# Nosé–Poincaré dynamics and its symplectic leapfrog

## Conventions

We consider $N$ classical atoms of equal mass $m$ in a periodic box of fixed volume. Their potential energy $U$ is smooth and is unchanged by a common translation of all atoms. We set the total momentum to zero and fix the centre of mass, which leaves $N_f=3N-3$ degrees of freedom. The vectors $q$ and $p$ have $N_f$ components, taken along orthonormal axes of this subspace.

The thermostat adds a dimensionless coordinate $s>0$, its conjugate momentum $p_s$ (energy × time), an inertia $Q>0$ (energy × time²) and a number $g>0$. For a target temperature $T$, the Nosé Hamiltonian is

$$H_N=K+U(q)+\frac{p_s^2}{2Q}+gk_BT\ln s,\qquad K=\frac{|p|^2}{2ms^2}. \tag{1}$$

The momentum conjugate to $q$ is $p$. The physical momentum is $P=p/s$, so $K=|P|^2/2m$ is the physical kinetic energy. The flow of $H_N$ runs in a virtual time $\tau$, and real time $t$ is defined by $dt=d\tau/s$. A dot means $d/dt$.

The Nosé–Poincaré Hamiltonian is

$$H_{NP}=s\,(H_N-H_0), \tag{2}$$

where the constant $H_0$ is the value of $H_N$ in the initial state.

## Problem 1. Nosé trajectories in real time

Write Hamilton's equations for $H_{NP}$. Show that their solution is the Nosé trajectory, parametrised by real time, and express the equations in terms of $P$.

**Solution.** Since $\partial K/\partial s=-|p|^2/(ms^3)$, differentiating (2) gives

$$\dot q=\frac{p}{ms},\qquad \dot p=-s\nabla U,\qquad \dot s=\frac{s\,p_s}{Q},\qquad \dot p_s=\frac{|p|^2}{ms^2}-gk_BT-\frac{H_{NP}}{s}. \tag{3}$$

To compare this with the flow of $H_N$, take any phase-space variable $z$ and apply the product rule:

$$\frac{\partial H_{NP}}{\partial z}=s\,\frac{\partial H_N}{\partial z}+(H_N-H_0)\,\frac{\partial s}{\partial z}.$$

The Hamiltonian $H_{NP}$ has no explicit time dependence and is therefore conserved. Our choice of $H_0$ makes its value zero, and because $s>0$ we have $H_N=H_0$ along the whole trajectory. The second term then vanishes, and every component of the motion obeys $dz/dt=s\,dz/d\tau$. This is the Nosé trajectory through the same initial point, with the clock $dt=d\tau/s$.

Now put $\xi=p_s/Q=\dot s/s$ and use $\dot P=\dot p/s-\xi P$. On the surface $H_{NP}=0$, equations (3) become the Nosé–Hoover equations

$$\dot q=\frac{P}{m},\qquad \dot P=-\nabla U-\xi P,\qquad Q\dot\xi=\frac{|P|^2}{m}-gk_BT. \tag{4}$$

The friction coefficient $\xi$ rises while $K$ exceeds $gk_BT/2$ and falls while $K$ is below that value. With any other choice of $H_0$, the term $-H_{NP}/s$ would survive in the last equation.

## Problem 2. The sampled ensemble

Assume that the flow is ergodic on $H_{NP}=0$ with respect to the invariant measure $\delta(H_{NP})\,dq\,dp\,ds\,dp_s$, and that this measure is normalisable.

(a) Find the distribution of $(q,P)$ and the value of $g$ that makes it canonical at $T$.

(b) Repeat the calculation for averages over virtual time.

(c) Find the mean and the standard deviation of the kinetic temperature $T_{\rm kin}=|P|^2/(mN_fk_B)$.

**Solution.** (a) At fixed $s$, the substitution $p=sP$ gives $dp=s^{N_f}dP$. Define

$$E=\frac{|P|^2}{2m}+U(q)+\frac{p_s^2}{2Q},$$

which does not depend on $s$ in the new variables. Then $H_{NP}=s\,(E+gk_BT\ln s-H_0)$ has a single zero for $s>0$, at

$$s_0=\exp\!\left(\frac{H_0-E}{gk_BT}\right),$$

and its slope $\partial H_{NP}/\partial s$ at fixed $P$ equals $gk_BT$ there. Integrating out $s$ gives

$$\int_0^\infty s^{N_f}\,\delta(H_{NP})\,ds=\frac{s_0^{N_f}}{gk_BT}=\frac{1}{gk_BT}\exp\!\left[\frac{N_f\,(H_0-E)}{gk_BT}\right]. \tag{5}$$

The factor containing $H_0$ drops out on normalising, and $p_s$ appears in an independent Gaussian factor. What remains is

$$\rho(q,P)\propto\exp\!\left[-\frac{|P|^2/2m+U(q)}{k_BT_{\rm eff}}\right],\qquad T_{\rm eff}=\frac{g}{N_f}\,T. \tag{6}$$

Averages over real time are thus canonical at $T$ for $g=N_f$, whatever the values of $Q$ and $H_0$ for which the premises hold.

(b) Because $d\tau=s\,dt$, an average over virtual time carries one more factor of $s$. The power $s_0^{N_f}$ in (5) becomes $s_0^{N_f+1}$, and the canonical choice is then $g=N_f+1$. The flow of $H_{NP}$ runs in real time, so we take $g=N_f$ from here on.

(c) Integrating (6) over $q$ and over the directions of $P$ leaves a density proportional to $K^{N_f/2-1}e^{-K/k_BT}$. This gamma distribution has mean $N_fk_BT/2$ and variance $N_f(k_BT)^2/2$. Hence

$$\langle T_{\rm kin}\rangle=T,\qquad \sigma(T_{\rm kin})=T\sqrt{2/N_f}. \tag{7}$$

## Problem 3. A symplectic step for a non-separable Hamiltonian

The Hamiltonian (2) contains products of $s$ with the momenta. We use a step that handles a general $H(x,y)$, with coordinates $x=(q,s)$ and momenta $y=(p,p_s)$. Let subscripts on $H$ denote gradients, a bar the half step and a prime the end of the step. The generalised leapfrog with time step $h$ is

$$\begin{aligned}\bar y&=y-\tfrac h2H_x(x,\bar y),\\ x'&=x+\tfrac h2\left[H_y(x,\bar y)+H_y(x',\bar y)\right],\\ y'&=\bar y-\tfrac h2H_x(x',\bar y).\end{aligned} \tag{8}$$

For smooth $H$ and small enough $h$, the implicit function theorem gives these equations a smooth solution. Show that the map $(x,y)\mapsto(x',y')$ is symplectic, symmetric and of second order.

**Solution.** Introduce the intermediate point $x^*=x+\frac h2H_y(x,\bar y)$ and the two functions

$$F(x,\bar y)=x\cdot\bar y+\tfrac h2H(x,\bar y),\qquad G(x',\bar y)=x'\cdot\bar y-\tfrac h2H(x',\bar y).$$

The first line of (8) says $F_x=y$, and the definition of $x^*$ says $F_{\bar y}=x^*$. The second line says $G_{\bar y}=x^*$, and the third says $G_{x'}=y'$. Therefore

$$dF=y\cdot dx+x^*\cdot d\bar y,\qquad dG=y'\cdot dx'+x^*\cdot d\bar y.$$

The exterior derivative of each left side vanishes. With a sum over components understood, this gives

$$dx\wedge dy=dx^*\wedge d\bar y=dx'\wedge dy'.$$

The step preserves the symplectic form, and with it the phase-space volume.

Next, exchange $(x,y)$ with $(x',y')$ and replace $h$ by $-h$. The first and third lines of (8) turn into each other, and the second turns into itself. A step with $-h$ thus undoes a step with $h$, which is what symmetric means.

Finally, expanding (8) gives $x'=x+hH_y+O(h^2)$ and $y'=y-hH_x+O(h^2)$, in agreement with Hamilton's equations. A consistent symmetric one-step method has even order, so the method is of second order and the error of one step is $O(h^3)$.

## Problem 4. Making the step explicit

Apply (8) to $H_{NP}$. Show that the unknowns can be found one after another without iteration, and find the condition for $s$ to stay positive.

**Solution.** Write the derivative with respect to $s$, at fixed $p$, as

$$\frac{\partial H_{NP}}{\partial s}=B(q,p,s)+\frac{p_s^2}{2Q},\qquad B=U(q)-\frac{|p|^2}{2ms^2}+gk_BT\,(1+\ln s)-H_0.$$

**First half step of $p$.** The gradient $\partial H_{NP}/\partial q=s\nabla U$ contains no momentum, so

$$\bar p=p-\tfrac h2\,s\,\nabla U(q). \tag{9}$$

**Half step of $p_s$.** With $\bar p$ known, the remaining component of the first line of (8) is a scalar quadratic:

$$\frac{h}{4Q}\,\bar p_s^{\,2}+\bar p_s+C=0,\qquad C=\tfrac h2B(q,\bar p,s)-p_s. \tag{10}$$

Multiply by $h/Q$ and define $\eta=h\bar p_s/2Q$. The quadratic becomes $(1+\eta)^2=1-hC/Q$.

The update of $s$ decides between the two roots. By the second line of (8), $s'=s+\eta\,(s+s')$, so $s'/s=(1+\eta)/(1-\eta)$. This ratio is positive and finite if and only if $-1<\eta<1$. The root with $1+\eta\le0$ is excluded, and we are left with

$$\eta=\sqrt{1-hC/Q}-1,\qquad \bar p_s=\frac{2Q\eta}{h}=\frac{-2C}{1+\sqrt{1-hC/Q}}. \tag{11}$$

The last form shows that $\bar p_s\to p_s$ as $h\to0$. The requirement $-1<\eta<1$ translates into

$$-3<\frac{hC}{Q}<1. \tag{12}$$

**Full step of the coordinates.** The equation for $s'$ is linear and has just been solved. The equation for $q'$ needs $1/s+1/s'=2/[s(1+\eta)]$, which is now known:

$$s'=s\,\frac{1+\eta}{1-\eta},\qquad q'=q+\frac{h}{2m}\left(\frac1s+\frac1{s'}\right)\bar p=q+\frac{h\,\bar p}{ms\,(1+\eta)}. \tag{13}$$

**Second half step of the momenta.** The third line of (8) contains no unknown on its right side:

$$p'=\bar p-\tfrac h2\,s'\,\nabla U(q'),\qquad p_s'=\bar p_s-\frac h2\left[B(q',\bar p,s')+\frac{\bar p_s^{\,2}}{2Q}\right]. \tag{14}$$

Equations (9) to (14) are the Nosé–Poincaré leapfrog. The values of $U(q')$ and $\nabla U(q')$ are reused at the start of the next step, so each step costs one evaluation of the energy and forces. We kept $H_0$ constant and made no use of $H_{NP}=0$, so by Problem 3 the step is symplectic both on and off that surface. The forces sum to zero, so the same formulas can be applied to all $3N$ Cartesian components, and the total momentum stays zero.

## Problem 5. Thermostat frequency and step size

Find the condition on $h$ for linear stability in two limits: (a) the thermostat acting on free atoms, $U=0$, near its stationary state, and (b) a harmonic mode of angular frequency $\omega$ with $s=1$ and $Q\to\infty$.

**Solution.** Both limits lead to an oscillator $H=y^2/2\mu+\mu\omega^2x^2/2$ with some inertia $\mu$. For this Hamiltonian, (8) is the linear map

$$\begin{pmatrix}x'\\y'\end{pmatrix}=\begin{pmatrix}1-h^2\omega^2/2&h/\mu\\-\mu\omega^2h\,(1-h^2\omega^2/4)&1-h^2\omega^2/2\end{pmatrix}\begin{pmatrix}x\\y\end{pmatrix}.$$

The determinant is 1 and the trace is $2-h^2\omega^2$. For $0<h\omega<2$ the eigenvalues are distinct and lie on the unit circle, so the motion is bounded. For $h\omega>2$ one eigenvalue has modulus greater than 1.

(a) Without forces, $p$ is constant. Choose $|p|^2/2m=H_0=gk_BT/2$, so that $s=1$, $p_s=0$ is stationary by (3). Expanding (2) to second order about this point gives

$$H_{NP}\simeq\frac{p_s^2}{2Q}+gk_BT\,(s-1)^2.$$

This is an oscillator with $\mu=Q$ and frequency $\omega_T$ given by

$$\omega_T^2=\frac{2gk_BT}{Q}. \tag{15}$$

Linearising (8) about a stationary point gives (8) for the quadratic part of the Hamiltonian, so the condition is $h\omega_T<2$. For any $U$, we use (15) to specify $Q$ through a period $2\pi/\omega_T$.

(b) As $Q\to\infty$, equation (11) gives $\eta\to0$, and $s$ stays at 1. The updates of $q$ and $p$ reduce to the map above with $\mu=m$, and the condition is $h\omega<2$.

## Problem 6. A model of a 108-atom nickel crystal

Take $3\times3\times3$ cubic cells of an fcc lattice, so that $N=$ 108, with $m=$ 58.69 amu and an assumed lattice parameter $a=$ 3.5 Å. As the model potential, join nearest neighbours by harmonic springs:

$$U=\frac\kappa2\sum_{\text{bonds}}\left[e_{il}\cdot(u_i-u_l)\right]^2.$$

Here $u_i$ is the displacement of atom $i$ and $e_{il}$ is the unit vector along the bond. Fix $\kappa$ from the compiled room-temperature value $C_{44}=$ 124.2 GPa for nickel (Blaschke). Find the highest frequency and the sums $S_1=\sum_j\omega_j^2$ and $S_2=\sum_j\omega_j^4$ over the normal modes $j$. All of these are properties of the model.

**Solution.** For a wave vector $k$, the dynamical matrix is $D=(\kappa/m)\sum_d e_de_d^{\mathsf T}\,(1-\cos k\cdot d)$. The sum runs over the twelve neighbour vectors $d$ of type $(a/2)(\pm1,\pm1,0)$, with unit vectors $e_d$. Writing $(X,Y,Z)=ka/2$, we obtain

$$D_{xx}=\frac\kappa m\left[4-2\cos X\,(\cos Y+\cos Z)\right],\qquad D_{xy}=\frac{2\kappa}{m}\sin X\sin Y,$$

and the other elements follow by permuting the axes.

A long transverse wave along a cube axis has $\omega^2=(2\kappa/m)(1-\cos X)\to\kappa a^2k^2/4m$. Elasticity theory gives $\omega^2=C_{44}k^2/\rho_m$ for the same wave, where the mass density is $\rho_m=4m/a^3$. Equating the two gives $\kappa=aC_{44}=$ 2.713 eV/Å².

By Gershgorin's theorem, no eigenvalue of $D$ exceeds the largest row sum such as $D_{xx}+|D_{xy}|+|D_{xz}|$. Since $|\sin X\sin Y|-\cos X\cos Y\le1$, each row sum is at most $8\kappa/m$. The longitudinal mode at $k=(2\pi/a)(1,0,0)$ reaches this bound, and it fits the periodic box of edge $3a$. Thus $\omega_{\max}=\sqrt{8\kappa/m}=$ 59.7 ps⁻¹.

The two sums are traces of the force-constant matrix and of its square, divided by $m$ and $m^2$. The three uniform translations have zero frequency and contribute nothing. Each atom has one diagonal $3\times3$ block, equal to $4\kappa$ times the unit matrix, and twelve off-diagonal blocks $-\kappa\,e_de_d^{\mathsf T}$. Per atom, the trace is $12\kappa$ and the trace of the square is $(48+12)\kappa^2$. Hence

$$S_1=\frac{12N\kappa}{m},\qquad S_2=\frac{60N\kappa^2}{m^2}. \tag{16}$$

## Problem 7. Setting up the thermostat

Thermostat the crystal at $T=$ 1000 K with an assumed period $2\pi/\omega_T=$ 200 fs and a step $h=$ 4 fs.

(a) Find $g$ and $Q$, and check the two conditions of Problem 5.

(b) Find the statistics of $T_{\rm kin}$ under the premises of Problem 2, and the effect of using $g=3N$ instead.

(c) Decide whether the harmonic model satisfies the premise of ergodicity.

**Solution.** (a) We need $g=3N-3=$ 321, so $gk_BT=$ 27.66 eV. Equation (15) gives $Q=$ 5.605 × 10⁴ eV fs². The products $h\omega_{\max}=$ 0.239 and $h\omega_T=$ 0.126 both satisfy the stability conditions. The lattice sets the tighter of the two bounds, $h<2/\omega_{\max}=$ 33.5 fs.

(b) By (7), the kinetic temperature has mean 1000 K and standard deviation 78.9 K. By (6), setting $g=3N$ while the total momentum is zero shifts the sampled temperature to 1009.3 K. These values depend on $N$ and $T$ and hold for any potential that meets the premises of Problem 2.

(c) The longitudinal modes at $(2\pi/a)(1,0,0)$ and $(2\pi/a)(0,1,0)$ share the frequency $\omega_{\max}$. Call their coordinates $q_1,q_2$ and their momenta $p_1,p_2$, and define $L=q_1p_2-q_2p_1$. Equations (3) give

$$\dot L=\frac{p_1p_2-p_2p_1}{ms}-s\,m\omega_{\max}^2\,(q_1q_2-q_2q_1)=0.$$

A trajectory stays on one level set of $L$, and such a set has zero measure in the surface $H_{NP}=0$. The harmonic model is therefore not ergodic, and (6) does not follow for its time averages. Problems 1, 3 and 4 make no use of ergodicity, so the model can still be used to check an implementation of the integrator.

## Problem 8. One step for the whole crystal

Start with all atoms on their lattice sites, $s=1$ and $p_s=0$. Give each of the $N_f$ modes the kinetic energy $p_j^2/2m=k_BT$. Then $H_0=gk_BT$, which by equipartition is the canonical mean of $K+U$ for the harmonic crystal. Carry out one step with $h=$ 4 fs and, separately, one with $h=$ 2 fs. Compare the values of $H_{NP}$ that result.

**Solution.** The forces vanish at the start, so (9) gives $\bar p=p$. Then $B=-gk_BT$ and $C=-hgk_BT/2$. Equations (11), (13) and (15) give

$$\eta=\sqrt{1+h^2\omega_T^2/4}-1,\qquad \bar p_s=\frac{2Q\eta}{h},\qquad s'=\frac{1+\eta}{1-\eta},\qquad q_j'=\frac{h\,p_j}{m\,(1+\eta)}.$$

The force on mode $j$ is now $-m\omega_j^2q_j'$, so (14) gives $p_j'=p_j\,(1-b\,\omega_j^2)$ with $b=h^2/[2(1-\eta)]$. Summing over the modes with (16), we find

$$U'=\frac{k_BT\,h^2S_1}{(1+\eta)^2},\qquad K'=\frac{k_BT}{s'^2}\left(g-2bS_1+b^2S_2\right).$$

The thermostat momentum follows from (14), and the new value of the Hamiltonian from (2):

$$p_s'=\bar p_s-\frac h2\left[U'-\frac{gk_BT}{s'^2}+\frac{\bar p_s^{\,2}}{2Q}+gk_BT\ln s'\right],$$

$$H_{NP}'=s'\left[K'+U'+\frac{p_s'^2}{2Q}+gk_BT\,(\ln s'-1)\right].$$

For the model crystal at 1000 K these formulas give the following values.

| Quantity | $h=$ 4 fs | $h=$ 2 fs |
|---|---|---|
| $hC/Q$ | −0.003948 | −9.870 × 10⁻⁴ |
| $\bar p_s$ (eV fs) | 55.269 | 27.655 |
| $s'$ | 1.003952 | 1.000987 |
| $U'$ (eV) | 0.79390 | 0.19906 |
| $K'$ (eV) | 26.65906 | 27.40859 |
| $p_s'$ (eV fs) | 108.297 | 55.029 |
| $H_{NP}'$ (meV) | 5.04 | 0.313 |

Both steps satisfy (12). The continuous flow keeps $H_{NP}=0$, so the last row is the integration error in the conserved quantity, and by Problem 3 it is $O(h^3)$.

For this initial state, $\eta$, $s'$, $U'$ and $K'$ are even in $h$, while $\bar p_s$ and $p_s'$ are odd. Hence $H_{NP}'$ is even in $h$, the cubic term is absent, and the error of this step is $O(h^4)$. Halving the step divides it by 16.1, close to $2^4$. With $h=$ 4 fs, the first step of the 108-atom crystal leaves an error in $H_{NP}$ that is a fraction 1.8 × 10⁻⁴ of the initial energy $H_0$.

Compared with the powers $h^3$ and $h^4$, both drawn through its value at $h=$ 2 fs, the one-step error $H_{NP}'$ follows the fourth power, one order higher than Problem 3 guarantees for a general initial state. The plot shows this for the crystal at $T=$ 1000 K with a thermostat period of 200 fs. The error rises above the $h^4$ line only as the step grows towards the stability limit of the lattice, $2/\omega_{\max}=$ 33.5 fs.

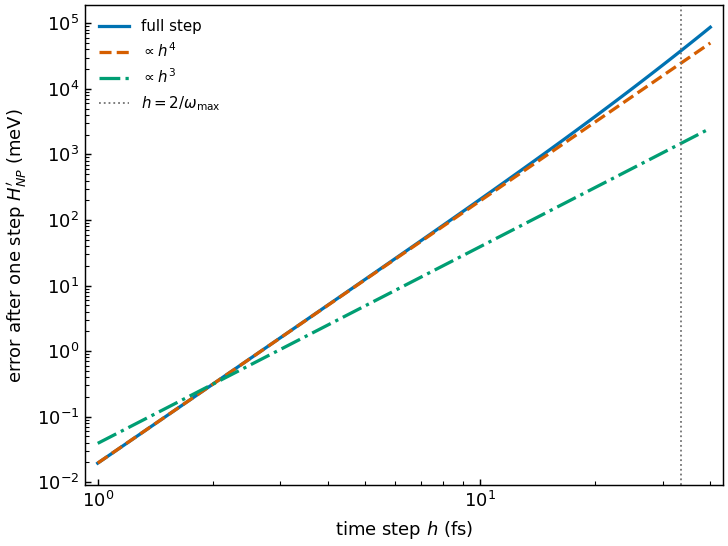

